The missing T1 weight in the sum rule for triplet reduction factors

1. The sum and the assumption

Consider a model point defect on a site of symmetry T_d in a semiconductor crystal. Its electronic level is an orbital triplet |x⟩, |y⟩, |z⟩ that transforms like the coordinates x, y, z. No other electronic level is included, and spin is left out until section 6. The triplet couples to lattice vibrations. The lowest vibronic triplet Ψ_x, Ψ_y, Ψ_z is taken to transform in the same way as the orbitals.

Let O be an operator that acts on the orbitals alone and belongs to the symmetry type Γ. By the Wigner–Eckart theorem its matrix in the vibronic triplet is proportional to its matrix in the orbital triplet:

⟨Ψ_i|O|Ψ_j⟩ = K(Γ) ⟨i|O|j⟩.

The number K(Γ) is the reduction factor. Three types matter here.

• E: strain along the cube axes, for example the operator with diagonal elements −1/2, −1/2, 1 on x, y, z.
• T2: shear strain, for example |x⟩⟨y| + |y⟩⟨x|.
• T1: orbital angular momentum, for example −i(|x⟩⟨y| − |y⟩⟨x|), which carries the spin–orbit coupling.

The Leung–Kleiner sum combines the three factors:

Σ = K(E) + (3/2)[K(T2) − K(T1)].

Setting Σ = 1 lets an engineer obtain one factor from the other two. That step assumes that the vibronic triplet contains no vibrational function of symmetry T1. The sections below show where the assumption enters, derive the first correction for coupling to one t2 mode, and compute its size at intermediate coupling.

2. Where the assumption enters

A vibrational function combined with an orbital of the triplet can give a state of the same triplet type if its symmetry is A1, E, T2 or T1. Let f(A1), f(E), f(T2) and f(T1) be the weights of these four kinds in the vibronic triplet, with sum 1. Let a be the normalised A1 function. Let e_x, e_y, e_z be the three equivalent combinations of the E pair, each normalised, with mutual overlap −1/2. Let τ_x, τ_y, τ_z transform like yz, zx, xy (type T2), and σ_x, σ_y, σ_z like the components of a rotation (type T1). Then

Ψ_z = √f(A1) |z⟩a + √f(E) |z⟩e_z + √(f(T2)/2) (|x⟩τ_y + |y⟩τ_x) + √(f(T1)/2) (|x⟩σ_y − |y⟩σ_x),

and Ψ_x and Ψ_y follow by cyclic exchange of x, y, z.

Vibrational functions of different symmetry are orthogonal, and O does not act on them. Each kind therefore contributes separately to K(Γ), with its weight times a fixed coefficient:

Vibrational kind | in K(E) | in K(T2) | in K(T1)
A1 | 1 | 1 | 1
E | 1 | −1/2 | −1/2
T2 | −1/2 | 1/2 | −1/2
T1 | −1/2 | −1/2 | 1/2

As an example, the T1 entry of K(T2) comes from ⟨Ψ_x|y⟩⟨x|Ψ_y⟩. The |y⟩ part of Ψ_x carries +σ_z and the |x⟩ part of Ψ_y carries −σ_z, each with the factor √(f(T1)/2), so the product is −f(T1)/2.

The table gives K(T2) − K(T1) = f(T2) − f(T1). Insertion into the sum gives

Σ = f(A1) + f(E) + f(T2) − 2f(T1) = 1 − 3f(T1).

The last step used the normalisation of the weights. The assumption f(T1) = 0 enters here and nowhere earlier. Since a weight cannot be negative, Σ cannot exceed 1 under the stated premises.

The same derivation holds for the other orbital triplet of T_d. Its orbitals differ by a common factor of symmetry A2, which cancels in every product of two orbitals.

3. Two models in which the assumption holds

Coupling to e modes. The twofold rotations about the cube axes leave e coordinates unchanged. A function of these coordinates is therefore unchanged too, whereas each T1 function changes sign under two of the three rotations. Hence f(T1) = 0.

Equal coupling to one e and one t2 mode of equal frequency. Equal coupling here means that the Hamiltonian is unchanged by every rotation of space. The five coordinates then form a symmetric traceless 3×3 matrix q, and the orbitals form a vector. The vibrational functions in a vector-like vibronic triplet can have angular momentum 0, 1 or 2. Angular momentum 1 would require a vector v(q) that turns with q. A half turn about any principal axis of q leaves q unchanged, so it must leave v(q) unchanged. No vector other than zero survives all three half turns. Angular momentum 0 gives A1, and angular momentum 2 gives E and T2. Again f(T1) = 0.

A single t2 mode with coordinates q1, q2, q3, which transform like yz, zx, xy, has no such protection. The function q2(q1² − q3²) is a T1 function. It has degree three, and no T1 function of lower degree exists: degree 0 gives A1, degree 1 gives T2, and degree 2 gives A1, E and T2.

4. The first correction for one t2 mode

Let a_i† create a quantum in coordinate i, and measure energy from the zero-point level. The Hamiltonian with linear coupling is

H = ħω Σ_i a_i†a_i + għω Σ_i (a_i + a_i†)T_i,

with T_1 = |y⟩⟨z| + |z⟩⟨y|, T_2 = |z⟩⟨x| + |x⟩⟨z| and T_3 = |x⟩⟨y| + |y⟩⟨x|. The dimensionless number g sets the coupling strength.

A trigonal well gives g a direct meaning. Replace each a_i + a_i† by the same classical number −X, with X > 0. The elastic energy is (3/4)X²ħω, and the lowest electronic energy is −2gXħω. The minimum lies at X = 4g/3, with the depth

E_JT = (4/3)g²ħω.

The ratio ε = E_JT/ħω = 4g²/3 is used below as the measure of coupling.

Step 1: the lowest conceivable order gives nothing. To n-th order in g, a component with n quanta arises by n creation steps from |z⟩ without quanta. The energy denominators are 1, 2, …, n in units of ħω, so this component is

[(−g)ⁿ/n!] Wⁿ |z; 0⟩, with W = Σ_i a_i†T_i.

The creation operators commute, so W is a symmetric 3×3 matrix with commuting entries, and every power of it is symmetric. With q_i written for a_i†, the third power is

W³ = (q1² + q2² + q3²)W + 2q1q2q3·1.

The T1 part is antisymmetric instead: |x⟩ in Ψ_z carries +σ_y, while |z⟩ in Ψ_x carries −σ_y. It is therefore absent at this order for every n. A T1 component needs at least three quanta and at least one extra pair of steps, one up and one down. Its amplitude starts at g⁵, and f(T1) starts at g¹⁰.

Step 2: a labelling that makes the fifth order short. Write (n1 n2 n3) for the numbers of quanta. In Ψ_z the orbital follows from the parities of these numbers:

• all three parities equal: orbital z;
• n2 differs from the other two: orbital x;
• n1 differs from the other two: orbital y;
• n3 differs from the other two: the state does not occur.

The coupling changes one n_i by one, with the usual factor √n for the larger of the two numbers. Let c_k(n1 n2 n3) be the coefficient of gᵏ in the amplitude, with the amplitude of (000) fixed at 1. With energies in units of ħω, perturbation theory gives for every other state

(n1 + n2 + n3) c_k = −[sum over neighbours of √n c_(k−1)] + E₂c_(k−2) + E₄c_(k−4) + …,

where E₂ = −2 is the coefficient of g² in the energy. Exchange of n1 and n2 leaves the amplitudes unchanged. The entries needed are as follows.

First order: c(100) = −1.
Second order: c(200) = √2/2, c(101) = 1/2, c(002) = 0.
Third order: c(100) = 1/2, c(300) = −1/√6, c(111) = −1/3, and c(210) = c(012) = −√2/6.
Fourth order, two quanta: c(200) = −5√2/12, c(002) = √2/6, c(011) = −5/12.
Fourth order, four quanta: c(220) = 1/6, c(211) = √2/8, c(022) = 1/12, c(013) = √6/24.

The equality of c(210) and c(012) at third order is the cancellation of step 1.

Step 3: the fifth order. The states (210) and (012) both carry the orbital x, and their difference is the T1 part. The neighbour sums are

for (210): c(200) + √2 c(220) + c(211) = −√2/8,
for (012): c(002) + √2 c(011) + √2 c(022) + √3 c(013) = −√2/24.

The terms with E₂ are equal for the two states and cancel in the difference. Division by −3 gives

c₅(210) − c₅(012) = √2/36.

Step 4: from amplitude to weight. Let u(n1 n2 n3) be the normalised amplitudes of Ψ_z with orbital x. The reflection that exchanges x and z exchanges n1 and n3. It keeps τ_y and reverses σ_y. Hence

f(T1) = (1/2) Σ [u(n1 n2 n3) − u(n3 n2 n1)]².

Both (210) and (012) appear in this sum, so the leading weight is the square of √2/36 times g¹⁰. With g² = 3ε/4 this becomes

f(T1) = g¹⁰/(2·18²) + higher orders = 3ε⁵/2¹³ + higher orders,

and the sum rule reads

Σ = 1 − 9ε⁵/2¹³ + higher orders.

The leading term grows with the fifth power of ε, so doubling ε multiplies it by 2⁵.

5. The size at intermediate coupling

At ε near 1 the series is replaced by a diagonalisation. The basis holds all allowed states (n1 n2 n3) with at most five quanta in each coordinate, which makes 162 states. This cut-off treats the three coordinates alike and so preserves the cubic symmetry.

The lowest state of this matrix has the required symmetry. Reverse the sign of every basis state with an odd total number of quanta. All couplings then become negative or zero, and allowed steps connect every state with (000). The Perron–Frobenius theorem gives a single lowest state with a nonzero amplitude on |z; 000⟩. It therefore transforms like |z⟩.

The reduction factors follow from its normalised amplitudes c. K(E) is the weight of orbital z minus half the weight of orbitals x and y. For the other two, form the sum of c(n1 n2 n3)c(n2 n3 n1), once over the states with orbital z, called S, and once over the states with orbital x, called R. Then

K(T2) = S + R and K(T1) = S − R.

The weight f(T1) is computed separately from the formula of step 4. Three assumed couplings give:

ε | K(E) | K(T2) | K(T1) | Σ | 3f(T1) | 9ε⁵/2¹³
0.5 | 0.4460 | 0.7938 | 0.4245 | 0.999991 | 9.4 × 10⁻⁶ | 3.4 × 10⁻⁵
1 | 0.2661 | 0.7162 | 0.2270 | 0.999854 | 1.5 × 10⁻⁴ | 0.0011
1.5 | 0.1770 | 0.6793 | 0.1311 | 0.999327 | 6.7 × 10⁻⁴ | 0.0083

The fifth column and the sixth add up to 1, as the general rule requires. The last column is the leading term alone. At ε = 1 the computed correction is 0.13 times that term, so the ratio shows how much the higher orders change it. At an assumed weak coupling g = 0.02 the diagonalisation gives 0.998 times the leading weight g¹⁰/(2·18²).

The deficit 1 − Σ = 3f(T1) is plotted against ε on logarithmic axes, once from the diagonalisation with at most five quanta in each coordinate and once from the leading term 9ε⁵/2¹³ alone. The two curves approach each other towards weak coupling. As ε grows, the computed deficit falls further and further below the leading term.

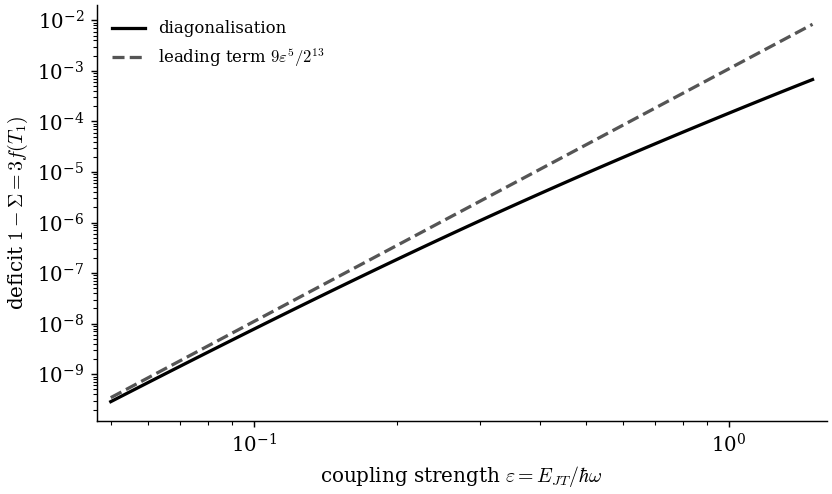

The cut-off can be checked by removing every state with five quanta in any coordinate. This changes f(T1) by 10 % at ε = 1 and by 11 % at ε = 1.5.

For this model at ε = 1, setting Σ = 1 thus makes an error of 1.5 × 10⁻⁴, which is below one hundredth.

6. What the error does to an inferred factor

Suppose that K(E) and K(T2) are known from strain splittings, and K(T1) is to be inferred. With Σ set to 1, the inferred value is

K(T1)_inferred = K(T2) + (2/3)[K(E) − 1].

The general rule gives the true value

K(T1) = K(T2) + (2/3)[K(E) − 1] + 2f(T1).

The inferred factor is too small by 2f(T1). At ε = 1 this is 0.043 % of K(T1).

Restore the spin and take an assumed bare spin–orbit splitting of 2 meV, treated to first order in perturbation theory. The splitting in the vibronic triplet is K(T1) times the bare value, or 0.454 meV. The inferred factor places it too low by 1.9 × 10⁻⁴ meV.

7. A second t2 mode brings the correction in earlier

The fifth power of ε rests on the premise of a single mode. Let two t2 modes A and B have quanta of energy w_A and w_B and coupling energies G_A and G_B, where G takes the place of għω. Two quanta, one from each mode, now suffice for a T1 function.

The orbital goes from z to y by a quantum in coordinate 1, and from y to x by a quantum in coordinate 3. If mode A supplies the first quantum, the second-order amplitude is G_A G_B/[w_A(w_A + w_B)]. If mode B supplies it, w_A in the first factor is replaced by w_B. Exchange of coordinates 1 and 3 turns one final state into the other, so the difference of the amplitudes is the T1 part:

f(T1) = {G_A G_B(w_B − w_A)/[w_A w_B(w_A + w_B)]}² + higher orders.

This weight is of fourth order in the couplings, compared with tenth order for one mode. It vanishes at this order when the two frequencies are equal. As an example, take the assumed values w_A = 1, w_B = 2, G_A = 0.01 and G_B = 0.015 in a common energy unit. Diagonalisation in the five states of the two paths gives a squared difference of 6.25 × 10⁻¹⁰, and the leading term of the formula is 6.25 × 10⁻¹⁰. For this two-mode model with w_A ≠ w_B, the deficit 1 − Σ = 3f(T1) therefore starts at fourth order in the couplings.